\section*{Charge balance and thickness in immersion plating}

In immersion plating, ions of a metal $M$ from the bath deposit on a substrate $S$, and atoms of $S$ dissolve as ions. The electrons released by the dissolving substrate reduce the arriving ions. The aim is to find the mean depth of substrate dissolved for a given thickness of deposit. The derivation counts charge, converts charge to amount of substance, and converts amount to volume.

\subsection*{1. Premises and conventions}

The two half-reactions are
\begin{equation}
M^{z_M+}+z_M e^-\rightarrow M,
\qquad
S\rightarrow S^{z_S+}+z_S e^- .
\label{eq:half}
\end{equation}
The valences $z_M$ and $z_S$ are positive integers. They count the charge of the metal ion itself. If the ion is bound in a complex, its ligands and their charges are assigned to the bath.

The following premises hold from the start of plating, $t=0$, to its end, $t=T$.

\begin{enumerate}
\item The reactions in \eqref{eq:half} are the only ones that transfer electrons between the solid and the bath. Reduction of hydrogen ions, reduction of dissolved oxygen and reduction by a chemical reducing agent are thereby excluded.
\item The pad has no electrical connection through which charge can enter or leave. It is a conductor, so electrons released at one place can be used at another.
\item The net charge of the solid is the same at the end as at the start. Section 4 removes this premise and derives the resulting correction.
\item All reduced $M$ stays on the pad as pure metal of molar volume $V_M$. All oxidised $S$ goes into the bath. The substrate is pure, has molar volume $V_S$, and loses no material in any other way.
\end{enumerate}

Let $A$ be the projected area of the pad, $N_M$ the amount of $M$ deposited and $N_S$ the amount of $S$ dissolved, both in moles. The two mean thicknesses are defined as volumes of solid metal per projected area:
\begin{equation}
h_M=\frac{V_M N_M}{A},
\qquad
h_S=\frac{V_S N_S}{A}.
\label{eq:thick}
\end{equation}
Both are positive numbers, and both refer to the same area $A$. Openings in the deposit, through which ions of $S$ can leave, do not count towards $h_M$. If a deposit has an outer thickness $d$ and a volume fraction $p$ of openings, its solid thickness is $h_M=(1-p)d$.

\subsection*{2. The charge balance}

Take the pad together with its deposit as one solid. When one ion $M^{z_M+}$ joins this solid, the charge of the solid rises by $z_M e$, where $e$ is the elementary charge. The same result follows if the ion is first reduced at the surface: the solid gives up $z_M$ electrons and then gains a neutral atom.

When one atom of $S$ leaves as an ion $S^{z_S+}$, its $z_S$ electrons stay behind, and the charge of the solid falls by $z_S e$. One mole of elementary charges is the Faraday constant, $F=N_A e$, with $N_A$ the Avogadro constant. Premises 1 and 2 exclude all other transfers of charge, so the change of the solid's charge $Q$ is
\begin{equation}
Q(T)-Q(0)=F\left(z_M N_M-z_S N_S\right).
\label{eq:charge}
\end{equation}
By premise 3 the left side is zero. Division by $F$ gives
\begin{equation}
z_M N_M=z_S N_S,
\qquad
\frac{N_S}{N_M}=\frac{z_M}{z_S}.
\label{eq:moles}
\end{equation}
The first form says that the electrons used equal the electrons released. The second form gives the amount of substrate dissolved per amount of metal deposited. The valence of the depositing metal stands in the numerator because each of its ions needs $z_M$ electrons, while each dissolving atom supplies $z_S$.

\subsection*{3. From amounts to thicknesses}

Divide the second definition in \eqref{eq:thick} by the first. The common area cancels:
\begin{equation}
\frac{h_S}{h_M}=\frac{V_S}{V_M}\,\frac{N_S}{N_M}.
\end{equation}
Insert the mole ratio from \eqref{eq:moles} and call the result $r$:
\begin{equation}
r\equiv\frac{h_S}{h_M}=\frac{z_M V_S}{z_S V_M}.
\label{eq:ratio}
\end{equation}
This is the charge-balance thickness ratio. Neither the plating time nor a rate constant appears in it, because \eqref{eq:charge} contains the total amounts and not the path by which they were reached.

For a deposit with openings, the substitution $h_M=(1-p)d$ gives the dissolved depth per outer thickness:
\begin{equation}
\frac{h_S}{d}=(1-p)\,r .
\end{equation}
An outer thickness must therefore be multiplied by the solid fraction before $r$ is applied.

\subsection*{4. Correction for stored charge}

Now drop premise 3 and let the charge of the solid per projected area change by
\begin{equation}
\Delta\sigma=\frac{Q(T)-Q(0)}{A}.
\end{equation}
The charge per area brought in by the deposited metal follows from \eqref{eq:thick}:
\begin{equation}
q=\frac{z_M F N_M}{A}=\frac{z_M F h_M}{V_M}.
\label{eq:q}
\end{equation}
Equation \eqref{eq:charge}, divided by $A$, becomes
\begin{equation}
\Delta\sigma=q-\frac{z_S F h_S}{V_S}.
\end{equation}
Solving for $h_S$ and using $V_S q/(z_S F)=r h_M$ gives
\begin{equation}
h_S=\frac{V_S}{z_S F}\left(q-\Delta\sigma\right)
=r h_M\left(1-\frac{\Delta\sigma}{q}\right).
\label{eq:corr}
\end{equation}
The relative correction is the stored charge divided by the charge transferred. For a fixed $\Delta\sigma$ it falls as $1/h_M$, since $q$ is proportional to $h_M$.

\subsection*{5. Mean depth and local depth}

Equation \eqref{eq:ratio} relates averages over the pad. A model strip shows how the local depth can differ from the average. The strip has width $w$, with its edges at $x=0$ and $x=w$, and it is uniform along its length. Premise 3 is restored. Growth and dissolution act along the surface normal.

Let $j_M$ be the charge per area and time brought in by $M$, and $j_S$ the charge per area and time carried away by $S$. Assume
\begin{equation}
j_M=J e^{-t/\tau},
\qquad
j_S=J e^{-t/\tau}\left[1+a\cos\frac{2\pi x}{w}\right],
\qquad 0\le a\le 1 .
\label{eq:currents}
\end{equation}
Here $J$ is the initial value of $j_M$, $\tau$ is a decay time, and $a$ sets how strongly dissolution is concentrated at the edges. The cosine integrates to zero over the width, so the charge brought in equals the charge carried away at every time, which satisfies the charge balance.

Division of the transferred charge by $z_M F$ gives the moles deposited per area, and multiplication by $V_M$ gives the local deposit thickness:
\begin{equation}
d_M=\frac{V_M}{z_M F}\int_0^T j_M\,dt
=\frac{V_M J\tau}{z_M F}\left(1-e^{-T/\tau}\right).
\end{equation}
This does not depend on $x$, so $d_M=h_M$. The same steps for the substrate give
\begin{equation}
d_S(x)=\frac{V_S J\tau}{z_S F}\left(1-e^{-T/\tau}\right)
\left[1+a\cos\frac{2\pi x}{w}\right]
=r h_M\left[1+a\cos\frac{2\pi x}{w}\right].
\label{eq:local}
\end{equation}
The average over the width is
\begin{equation}
\frac{1}{w}\int_0^w d_S(x)\,dx=r h_M=h_S ,
\end{equation}
in agreement with \eqref{eq:ratio}. At the edges the cosine equals one, and the local depth is
\begin{equation}
d_S(0)=d_S(w)=(1+a)\,h_S .
\label{eq:edge}
\end{equation}
The charge balance thus fixes the mean, while the distribution of the reaction fixes the deepest point.

\subsection*{6. Position of the outer surface}

Suppose that the deposit rests on the dissolved surface and that openings and gaps have zero total volume. Measure the height $u$ of the outer surface from the original substrate surface, positive towards the bath. Dissolution lowers the surface by $d_S$ and deposition raises it by $h_M$, so
\begin{equation}
u(x)=h_M-d_S(x),
\qquad
\bar u=\frac{1}{w}\int_0^w u(x)\,dx=h_M(1-r).
\label{eq:level}
\end{equation}
The mean surface rises if $r<1$ and sinks if $r>1$. At the edges of the strip,
\begin{equation}
u(0)=h_M\left[1-r(1+a)\right].
\end{equation}
An edge lies below the original surface if $r(1+a)>1$. This can happen even when the mean surface rises.

\subsection*{7. Illustration: palladium activation of a copper pad}

Consider a model copper pad activated by Pd(II), with copper dissolving as Cu(II). Then $M$ is palladium, $S$ is copper, and $z_M=z_S=2$. The solid palladium thickness is given as $h_M=20$ nm. The molar volumes are assumed to be $V_M=9\ \mathrm{cm^3/mol}$ and $V_S=7\ \mathrm{cm^3/mol}$. The results below belong to this model.

The valences cancel in \eqref{eq:ratio}, which leaves
\begin{equation}
r=\frac{V_S}{V_M}=0.778.
\end{equation}
The mean dissolved copper depth is
\begin{equation}
h_S=r h_M=15.6\ \mathrm{nm}.
\end{equation}
The mean outer surface rises by $\bar u=4.44$ nm, because $r$ is less than one.

For the edge profile of Section 5, assume $a=0.5$. Equation \eqref{eq:edge} gives a copper loss of 23.3 nm at the edges. There the outer surface lies 3.33 nm below the original copper surface, although the mean surface has risen.

The outer surface dips below the original copper level near both edges and stands above it in the middle of the strip, while the copper beneath is dissolved most deeply at the edges. The plot shows the heights of both surfaces across the strip, for $h_M=20$ nm, $r=0.778$ and $a=0.5$.

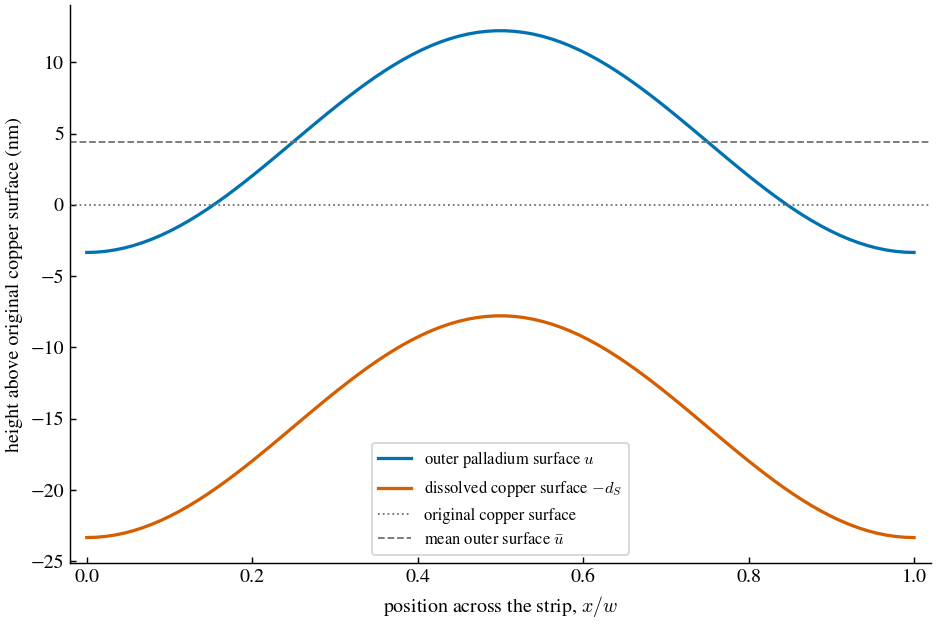

Finally, test the premise of unchanged charge. By \eqref{eq:q}, the deposit brings in $q=429\ \mathrm{C/m^2}$. For an assumed stored charge $\Delta\sigma=0.1\ \mathrm{C/m^2}$, equation \eqref{eq:corr} lowers the mean dissolved depth by 0.023\,\%. In this model the stored charge therefore changes the depth by less than one part in a thousand, and the mean copper loss remains 15.6 nm to the three figures shown.